**Why yield does not cap the radial pressure of a plastic via**

A deep metal via heated inside a stiff wafer is squeezed by its surroundings. Yield fixes the difference between its axial and radial stress. It leaves the mean pressure free, because plastic flow keeps volume. After yield on heating, the radial pressure on the via wall is

p = [3e − σ_y/(3K_f)] / (1/G_m + 1/K_f).

Here e is the linear misfit strain, σ_y the yield stress of the fill, K_f its bulk modulus and G_m the shear modulus of the matrix. The pressure rises linearly with e and has no plateau. Two derivations follow, one from a balance of volumes and one from an energy minimum.

**1. Model and conventions**

The via is a solid cylinder of radius a in direct contact with an infinite matrix. Both materials are isotropic and strains are small. The fill is elastic and perfectly plastic, with the von Mises yield condition and a constant σ_y. The matrix stays elastic. The system is free of stress before heating, and the temperature then rises steadily by ΔT.

With constant expansion coefficients α_f for the fill and α_m for the matrix, the misfit strain is

e = (α_f − α_m) ΔT, with e > 0.

All strains and displacements are measured from the freely expanded matrix. In this frame the matrix has no thermal strain, and the fill has the thermal strain e in each direction.

"Deep" means that the section considered lies far from both ends and that the fill does not slip along the wall. The matrix holds its free axial length, so the total axial strain is zero in both materials.

Tensile stress is positive. In the fill the radial and hoop stresses are σ_r = σ_θ = −p, and the axial stress is σ_z = −q. Thus p and q are positive in compression. The outward displacement of the wall is u(a), and the wall strain is

η = u(a)/a.

The elastic shear modulus of the fill is G_f. It helps to decide when yield starts, but it drops out of the pressure after yield.

**2. First derivation: balance of volumes**

**Step 1. How far the matrix gives way.** For a radial displacement u(r) without axial strain, elastic equilibrium requires that u′ + u/r be constant. The solution that decays at infinity is

u(r) = η a²/r.

Its strains are ε_r = −η a²/r² and ε_θ = +η a²/r². Their sum is zero, so the matrix is sheared without a change of volume. Hooke's law then gives

σ_r = −2G_m η a²/r², σ_θ = +2G_m η a²/r², σ_z = 0.

The radial stress at the wall must equal −p. Hence

p = 2G_m η, or η = p/(2G_m).

The cross-section of the hole grows by the fraction 2η = p/G_m. Since the axial strain is zero, this is also the fractional growth of the volume available to the fill.

**Step 2. Which stress is larger.** Take a uniform stress in the fill. It satisfies equilibrium, and the uniform strain that goes with it fits the wall displacement.

Before yield, the elastic strain is the total strain minus the thermal strain:

axial: 0 − e = −e,
radial and hoop: η − e.

The difference between the axial and radial stress is 2G_f times the difference between these elastic strains:

σ_z − σ_r = 2G_f [−e − (η − e)] = −2G_f η.

With σ_z − σ_r = −(q − p) and η = p/(2G_m), this becomes

q − p = (G_f/G_m) p.

The axial compression exceeds the radial compression. The reason is geometric: the wall gives way sideways, while the axial length is held.

**Step 3. When yield starts.** For two equal transverse stresses, the von Mises stress is |σ_z − σ_r|. Yield therefore starts at q − p = σ_y, where the radial pressure is

p_y = σ_y G_m/G_f.

From then on, as long as plastic flow continues,

q = p + σ_y.

**Step 4. What volume must be stored elastically.** If unconstrained, the fill would grow in volume by the fraction 3e. The hole grows by p/G_m. The remainder is taken up by a change of volume of the fill under stress.

Plastic strain has zero trace, so this change is entirely elastic. It equals the mean pressure divided by K_f. The balance is

3e − p/G_m = (2p + q)/(3K_f).

This equation holds before and after yield. After yield, q = p + σ_y makes the mean pressure p + σ_y/3, and therefore

3e − p/G_m = p/K_f + σ_y/(3K_f).

Collecting the terms in p gives

p (1/G_m + 1/K_f) = 3e − σ_y/(3K_f),

p = [3e − σ_y/(3K_f)] / (1/G_m + 1/K_f).

**Step 5. Is continued flow consistent?** Let the axial plastic strain be −g. Plastic flow keeps volume, so the radial and hoop plastic strains are each +g/2. The elastic strains are now

axial: −e + g,
radial and hoop: η − e − g/2.

The stress difference is

−σ_y = 2G_f (3g/2 − η).

Using η = p/(2G_m), we obtain

g = p/(3G_m) − σ_y/(3G_f) = (p − p_y)/(3G_m).

Thus g is zero at the onset and grows as p grows. The plastic power per unit volume is

(−q)(−dg/dt) + 2(−p)(dg/dt)/2 = (q − p) dg/dt = σ_y dg/dt,

which is positive during heating. The fill shortens plastically along the axis and widens across it, as the stress difference demands. The assumed branch is consistent.

**Step 6. The misfit at the onset.** Setting p = p_y in the pressure formula gives

e_y = (σ_y/3) [1/G_f + G_m/(G_f K_f) + 1/(3K_f)].

The formula for the plastic via applies for e ≥ e_y. For smaller misfit, put q = p(1 + G_f/G_m) into the volume balance. The result is the elastic pressure

p_el = 3e / [1/G_m + 1/K_f + G_f/(3K_f G_m)].

The two expressions meet at e_y.

**3. Second derivation: minimum of energy and dissipation**

This route does not solve the equilibrium equation in either material. It finds the wall strain by minimising one function.

**Step 1. The function to minimise.** Define F as the stored elastic energy plus the plastic work σ_y ε̄_p integrated over the fill. The equivalent plastic strain is

ε̄_p = √[(2/3) ε_p:ε_p],

where ε_p is the plastic strain tensor, with zero trace, and the colon denotes the sum of products of components.

Minimising F over displacements gives the equation of virtual work, which is equilibrium. Minimising over ε_p gives the von Mises condition and a plastic strain along the stress deviator. F is convex, so these conditions are also sufficient for a minimum.

Plastic flow is normally stated for increments. If the plastic strain grows in one fixed direction, the increments add up to the total strain used in F. Step 5 will confirm that the solution has this property.

**Step 2. Energy of the matrix by completing a square.** Let λ_m be the first Lamé constant of the matrix. For any radial displacement u(r) that decays at infinity, the elastic energy density is

w = (λ_m/2)(u′ + u/r)² + G_m (u′² + u²/r²).

It can be rearranged as

w = ½(λ_m + 2G_m)(u′ + u/r)² − 2G_m u u′/r.

Multiply by 2πr and integrate from a to infinity. The last term becomes

−2πG_m ∫ (u²)′ dr = 2πG_m u(a)².

The energy per unit length of via is therefore

U_m = 2πG_m u(a)² + π(λ_m + 2G_m) ∫ (u′ + u/r)² r dr.

An elastic matrix is stable, so λ_m + 2G_m is positive and the integral term cannot be negative. It vanishes for u proportional to 1/r. The least energy at a given wall strain is

U_m = 2πa² G_m η².

Divided by the cross-section πa² of the fill, this is 2G_m η².

**Step 3. Energy of the fill by averaging.** The energy density of the fill plus σ_y ε̄_p is a convex function of total strain and plastic strain together. By Jensen's inequality, its average over the cross-section is at least its value at the average strains.

The averages are taken in fixed Cartesian axes. For a radial displacement, the divergence theorem gives η for both average transverse normal strains and zero for the average shear. An axisymmetric plastic strain with principal axes along r, θ and z also has equal transverse averages. Since its trace is zero, its average has components

(g/2, g/2, −g).

Uniform fields with these values reach the lower bound. The minimum can thus be sought with two numbers, η and g.

The elastic volume strain is 2η − 3e, which stores (K_f/2)(3e − 2η)². The elastic axial strain minus the elastic radial strain is

d = (−e + g) − (η − e − g/2) = −(η − 3g/2).

The deviatoric elastic strains are 2d/3 along the axis and −d/3 in each transverse direction. The sum of their squares is 2d²/3, so the shear energy is (2G_f/3)d². The equivalent plastic strain of the averaged tensor is |g|.

Adding the matrix energy gives F per unit volume of fill:

W(η, g) = (K_f/2)(3e − 2η)² + (2G_f/3)(η − 3g/2)² + 2G_m η² + σ_y |g|.

**Step 4. Minimise over the plastic strain.** The minimum has η > 0, because at η = 0 and g = 0 the derivative of W with respect to η is −6K_f e, while σ_y|g| and the shear energy keep g = 0 the best choice there. A negative η raises the volume energy and the matrix energy above their values at η = 0.

For positive η, the derivative with respect to g on the side g > 0 is

∂W/∂g = −2G_f (η − 3g/2) + σ_y.

If η ≤ σ_y/(2G_f), this derivative is not negative at g = 0, and there is no plastic strain. If η is larger, the minimum lies at

η − 3g/2 = σ_y/(2G_f), or g = (2/3)[η − σ_y/(2G_f)].

Insert this value into W. The shear energy and the plastic work together become

σ_y²/(6G_f) + (2/3)σ_y η − σ_y²/(3G_f) = (2/3)σ_y η − σ_y²/(6G_f).

The reduced function on the yielded branch is

V(η) = (K_f/2)(3e − 2η)² + 2G_m η² + (2/3)σ_y η − σ_y²/(6G_f).

**Step 5. Minimise over the wall strain.** The condition dV/dη = 0 reads

−2K_f (3e − 2η) + 4G_m η + (2/3)σ_y = 0.

Its solution is

η = (9K_f e − σ_y) / [6(K_f + G_m)].

The second derivative, 4K_f + 4G_m, is positive, so this is a minimum. The yielded branch requires η ≥ σ_y/(2G_f). Substitution turns this requirement into

e ≥ σ_y/(9K_f) + σ_y (K_f + G_m)/(3K_f G_f),

which is e ≥ e_y. Both η and g rise with e, and the tensor (g/2, g/2, −g) keeps its direction. This confirms the condition used in Step 1.

**Step 6. Read the pressure from the energy.** Move the wall outward by a small amount a dη. The fill does the work p · 2πa · a dη per unit length on the matrix. This equals the change of matrix energy:

2πa² p dη = d(2πa² G_m η²) = 4πa² G_m η dη.

Hence p = 2G_m η, and

p = G_m (3K_f e − σ_y/3) / (K_f + G_m).

Dividing numerator and denominator by K_f G_m gives

p = [3e − σ_y/(3K_f)] / (1/G_m + 1/K_f),

in agreement with the first derivation.

**4. What each route assumes**

Both routes use the model of Section 1: a long via, zero axial strain relative to the matrix, an infinite isotropic elastic matrix, small strains, constant moduli and a stress-free start. Both also require that the plastic strain change no volume. 

The **volume route** takes the stress in the fill to be uniform. It needs the value of q − p, and Step 2 supplies its sign. It does not need the plastic work. If the fill hardens while its stress stays uniform, the same balance holds with the current value of q − p in place of σ_y.

The **energy route** needs more about the material: perfect plasticity, plastic flow along the stress deviator and a fixed direction of that flow during heating. In return it derives the uniform state of the fill, within axisymmetric radial displacements and plastic strains with principal axes along r, θ and z. It also obtains the sign of the plastic strain from the minimum.

Cooling after yield lies outside the stated pressure formula. When the misfit decreases, the fill first unloads elastically, and q − p falls below σ_y. The volume balance remains valid, but q = p + σ_y can no longer be inserted.

**5. A copper via in silicon heated by 350 K**

**Moduli.** Compiled elastic constants by D. N. Blaschke for copper are C11 = 168.3 GPa, C12 = 121.2 GPa and C44 = 75.7 GPa. Those for silicon by Oses 2018 are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa.

A cubic grain under equal pressure from all sides strains equally in all directions. The bulk modulus of fine-grained copper is therefore

K_f = (C11 + 2C12)/3 = 137 GPa.

For the shear moduli the model uses the Hill mean, G = (G_V + G_R)/2, with

G_V = (C11 − C12 + 3C44)/5,

G_R = 5(C11 − C12)C44 / [4C44 + 3(C11 − C12)].

This gives G_f = 47.5 GPa and G_m = 66.5 GPa. The second value replaces crystalline silicon by an isotropic matrix, so the pressures below belong to this model.

**Misfit.** The compiled expansion coefficients by Kaye and Laby Online (NPL) are 16.5 ppm/K for copper and 2.6 ppm/K for silicon. Held constant during heating, they give e = 0.486 %.

**Has the via yielded?** The yield stress is an assumed σ_y = 200 MPa. The onset formula gives e_y = 0.225 %, which corresponds to a heating of 162 K. The radial pressure at the onset is 280 MPa. The full heating exceeds the onset, so the plastic formula applies.

**Result.** The radial pressure is p = 631 MPa, and the axial compression is q = 831 MPa. The table follows the same via during heating.

| Heating (K) | p (MPa) | q (MPa) | q − p (MPa) |
|---|---|---|---|
| 200 | 351 | 551 | 200 |
| 275 | 491 | 691 | 200 |
| 350 | 631 | 831 | 200 |

The last column is fixed by yield. The pressure rises by 1.87 MPa for each further kelvin.

The radial pressure p keeps climbing after yield begins at a heating of 162 K, while the difference q − p levels off at σ_y. The plot follows p, q and q − p for the copper via in silicon through the elastic and plastic stages, with σ_y = 200 MPa and with the moduli and expansion coefficients held constant.

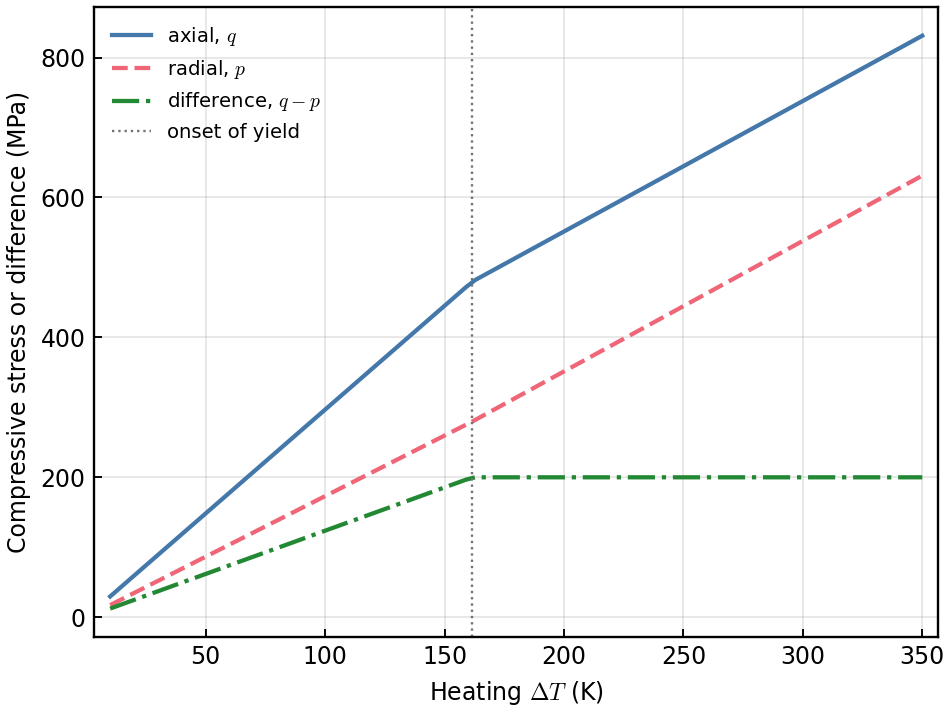

**Comparison with an elastic via.** Without yield, the same heating would give p_el = 606 MPa. The plastic via presses harder on its wall. The volume balance shows why. It can be written as p (1/G_m + 1/K_f) = 3e − (q − p)/(3K_f). At the same e, yield holds q − p at σ_y, below its elastic value, so p is larger.

**Effect of the yield stress.** Differentiating the plastic formula at fixed e gives

∂p/∂σ_y = −G_m / [3(K_f + G_m)].

Each megapascal added to σ_y lowers p by 0.109 MPa, as long as the via still yields. A softer fill therefore reduces q − p and increases the radial pressure.

**Load on the silicon.** At the wall, the matrix solution gives a hoop tension equal to p. In this model the hoop tension is 631 MPa after the full heating, and it grows at the same rate as the radial pressure. Lowering the yield stress of the fill does not relieve it. At fixed moduli and yield stress, a smaller misfit does.